# One vibrating mode as a thermal bath: correlation function and detailed balance

A charge trap in a gate oxide has an energy that shifts when nearby atoms move. In a model of such a trap, the shift is an operator $B$ of a harmonic bath. The trap's response to the bath enters through the correlation function

$$C(t)=\langle B(t)B(0)\rangle .$$

One oscillator is enough to obtain this function in closed form and to see how temperature fixes the balance between energy given to the bath and energy taken from it.

## The model and its conventions

The bath is one oscillator with coordinate $x$, momentum $p$, mass $m$ and angular frequency $\omega_0>0$:

$$H_B=\frac{p^2}{2m}+\frac{1}{2}m\omega_0^2x^2,\qquad B=c\,x .$$

- The bath moves under $H_B$ alone: $B(t)=e^{iH_Bt/\hbar}Be^{-iH_Bt/\hbar}$.
- The average is thermal: $\langle O\rangle=\mathrm{Tr}(e^{-\beta H_B}O)/\mathrm{Tr}\,e^{-\beta H_B}$, with $\beta=1/(k_BT)$.
- The spectrum is $S(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}C(t)$.
- The Bose function is $n(\omega)=1/(e^{\beta\hbar\omega}-1)$, and $n_0=n(\omega_0)$.

The parameters are an assumed quantum $\hbar\omega_0$ of 60 meV, an assumed mass of 16 amu and an assumed coupling $c$ of 1 eV/Å. The temperature is 300 K. All numerical results below belong to this model.

## Solving it with number states

The states $|k\rangle$, $k=0,1,2,\dots$, have energies $\hbar\omega_0(k+\frac12)$. The coordinate connects neighbouring states:

$$|\langle k+1|x|k\rangle|^2=\frac{\hbar}{2m\omega_0}(k+1),\qquad |\langle k-1|x|k\rangle|^2=\frac{\hbar}{2m\omega_0}k .$$

Inserting a complete set of states between $B(t)$ and $B(0)$ gives a phase $e^{-i\omega_0t}$ when the bath steps up and $e^{+i\omega_0t}$ when it steps down. The occupation probabilities are $p_k=(1-e^{-\beta\hbar\omega_0})e^{-k\beta\hbar\omega_0}$, and their mean is $\sum_k k\,p_k=n_0$. Hence

$$C(t)=g^2\left[(n_0+1)e^{-i\omega_0t}+n_0e^{i\omega_0t}\right],\qquad g^2=\frac{\hbar c^2}{2m\omega_0}.$$

Since $2n_0+1=\coth(\beta\hbar\omega_0/2)$, this is also

$$C(t)=g^2\left[\coth\!\left(\frac{\beta\hbar\omega_0}{2}\right)\cos\omega_0t-i\sin\omega_0t\right].$$

Temperature enters the real part and leaves the imaginary part unchanged. For the model, $g$ is 46.7 meV, $\beta\hbar\omega_0$ is 2.32 and $n_0$ is 0.109.

## The spectrum has two lines

The Fourier transform of $e^{-i\omega_0t}$ is $2\pi\delta(\omega-\omega_0)$, so

$$S(\omega)=2\pi\left[W_+\delta(\omega-\omega_0)+W_-\delta(\omega+\omega_0)\right],$$

$$W_+=g^2(n_0+1),\qquad W_-=g^2n_0 .$$

With this sign convention, positive frequency means that the bath gains energy, and negative frequency means that it loses energy. The ratio of the two weights is

$$\frac{W_-}{W_+}=\frac{n_0}{n_0+1}=e^{-\beta\hbar\omega_0}.$$

The table compares the ratio of the sums $\sum_k k\,p_k$ and $\sum_k(k+1)p_k$ with the Boltzmann factor.

| Temperature (K) | $W_+$ (meV²) | $W_-$ (meV²) | $W_-/W_+$ from sums | $e^{-\beta\hbar\omega_0}$ |
|---:|---:|---:|---:|---:|
| 250 | 2320 | 143 | 0.0617 | 0.0617 |
| 300 | 2410 | 237 | 0.0982 | 0.0982 |
| 400 | 2640 | 463 | 0.175 | 0.175 |

## The general statement

Now let the bath have many independent oscillators and let $B=\sum_jc_jx_j$. The thermal state is a product over modes and $\langle x_j\rangle=0$, so terms with two different modes vanish. The correlation function is the sum of single-mode results. Define, for $\omega>0$,

$$J(\omega)=\frac{\pi}{2}\sum_j\frac{c_j^2}{m_j\omega_j}\delta(\omega-\omega_j).$$

The sum then becomes

$$C(t)=\frac{\hbar}{\pi}\int_0^\infty d\omega\,J(\omega)\left[\coth\!\left(\frac{\beta\hbar\omega}{2}\right)\cos\omega t-i\sin\omega t\right].$$

For one mode, the delta function returns the prefactor $(\hbar/\pi)(\pi/2)c^2/(m\omega_0)=g^2$, in agreement with the number-state result.

To write the spectrum as one formula, extend $J$ to negative frequency by $J(-\omega)=-J(\omega)$. Because $n(-\omega)+1=-n(\omega)$, both lines of every mode are contained in

$$S(\omega)=2\hbar J(\omega)\left[n(\omega)+1\right].$$

Replacing $\omega$ by $-\omega$ gives $S(-\omega)=2\hbar J(\omega)n(\omega)$, and therefore

$$S(-\omega)=e^{-\beta\hbar\omega}S(\omega).$$

This is detailed balance. The coupling strengths and masses cancel from the ratio, and the temperature and the frequency remain.

## The same balance in complex time

Shifting time by $-i\beta\hbar$ turns $B(t)$ into $e^{\beta H_B}B(t)e^{-\beta H_B}$. The first exponential cancels the thermal weight, and cyclic permutation under the trace gives

$$C(t-i\beta\hbar)=\langle B(0)B(t)\rangle=C(-t).$$

The last step uses the fact that a thermal average does not change when both times are shifted together. This is the Kubo–Martin–Schwinger (KMS) condition.

The one-mode formula shows how it works. The shift multiplies $e^{-i\omega_0t}$ by $e^{-\beta\hbar\omega_0}$, which turns its coefficient $n_0+1$ into $n_0$. It multiplies $e^{i\omega_0t}$ by $e^{\beta\hbar\omega_0}$, which turns $n_0$ into $n_0+1$. The two coefficients have changed places, as they do when $t$ becomes $-t$.

At $t$ equal to 10 fs the phase $\omega_0t$ is 0.912 rad. The number-state column below is a trace over the lowest 20 levels, and the other column uses the formula with $J$.

| Quantity (meV²) | Number states | Formula with $J$ |
|---|---:|---:|
| $\mathrm{Re}\,C(t)$ | 1623.9 | 1623.9 |
| $\mathrm{Im}\,C(t)$ | −1721.0 | −1721.0 |
| $\mathrm{Re}\,C(-t)$ | 1623.9 | 1623.9 |
| $\mathrm{Im}\,C(-t)$ | 1721.0 | 1721.0 |
| $\mathrm{Re}\,C(t-i\beta\hbar)$ | 1623.9 | 1623.9 |
| $\mathrm{Im}\,C(t-i\beta\hbar)$ | 1721.0 | 1721.0 |

The last two rows repeat the two rows above them. Reversing time keeps the real part and changes the sign of the imaginary part.

## What a classical bath loses

In the limit $\hbar\to0$ at fixed temperature, $g^2\coth(\beta\hbar\omega_0/2)$ tends to $c^2k_BT/(m\omega_0^2)$, while the imaginary part vanishes. The classical correlation function is

$$C_{\rm cl}(t)=\frac{c^2k_BT}{m\omega_0^2}\cos\omega_0t .$$

Its two lines have the same weight, $W_{\rm cl}=c^2k_BT/(2m\omega_0^2)$. At 300 K this weight is 938 meV². It lies between the quantum weights $W_-$ of 237 meV² and $W_+$ of 2410 meV². The classical ratio is 1, whereas the quantum ratio is 0.0982.

The weights $W_+$, $W_-$ and $W_{\rm cl}$ are plotted against temperature for the model's fixed quantum of 60 meV, mass of 16 amu and coupling of 1 eV/Å. The classical weight runs between the two quantum weights, which stay a constant distance $g^2$ apart. Towards low temperature $W_-$ and $W_{\rm cl}$ fall to zero, while $W_+$ levels off at $g^2$.

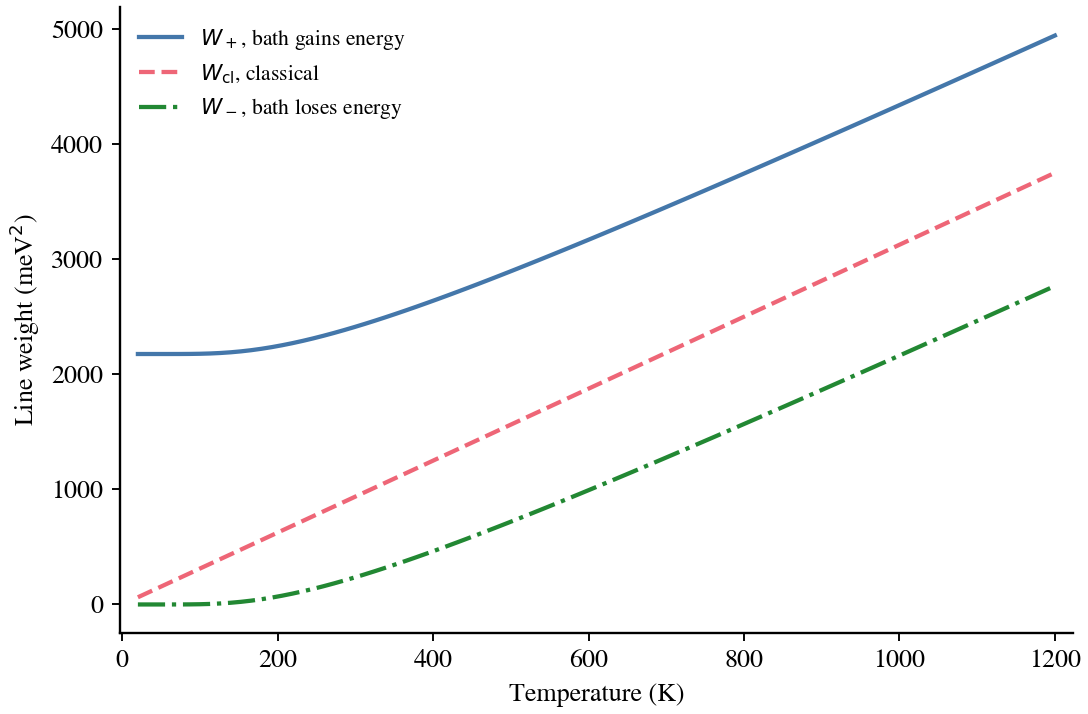

## From the spectrum to trap transitions

Let a trap have an upper state $a$ and a lower state $b$, separated by $\hbar\Omega>0$. Let it couple to the bath through $A\otimes B$, where $A$ is a Hermitian trap operator without diagonal elements. Take the coupling as weak, the bath as staying in equilibrium, and $J$ as continuous and nonzero at $\Omega$. Fermi's golden rule then gives

$$k_{a\to b}=\frac{|A_{ba}|^2}{\hbar^2}S(\Omega),\qquad k_{b\to a}=\frac{|A_{ba}|^2}{\hbar^2}S(-\Omega).$$

Their ratio follows from detailed balance:

$$\frac{k_{b\to a}}{k_{a\to b}}=e^{-\beta\hbar\Omega}.$$

In the steady state the upward and downward flows are equal, so the populations obey $P_a/P_b=e^{-\beta\hbar\Omega}$. An even classical spectrum in the same rate formulas would give $P_a=P_b$ at every temperature. The factor $n(\omega)+1$ in $S(\omega)$ is what brings the trap to the temperature of its bath.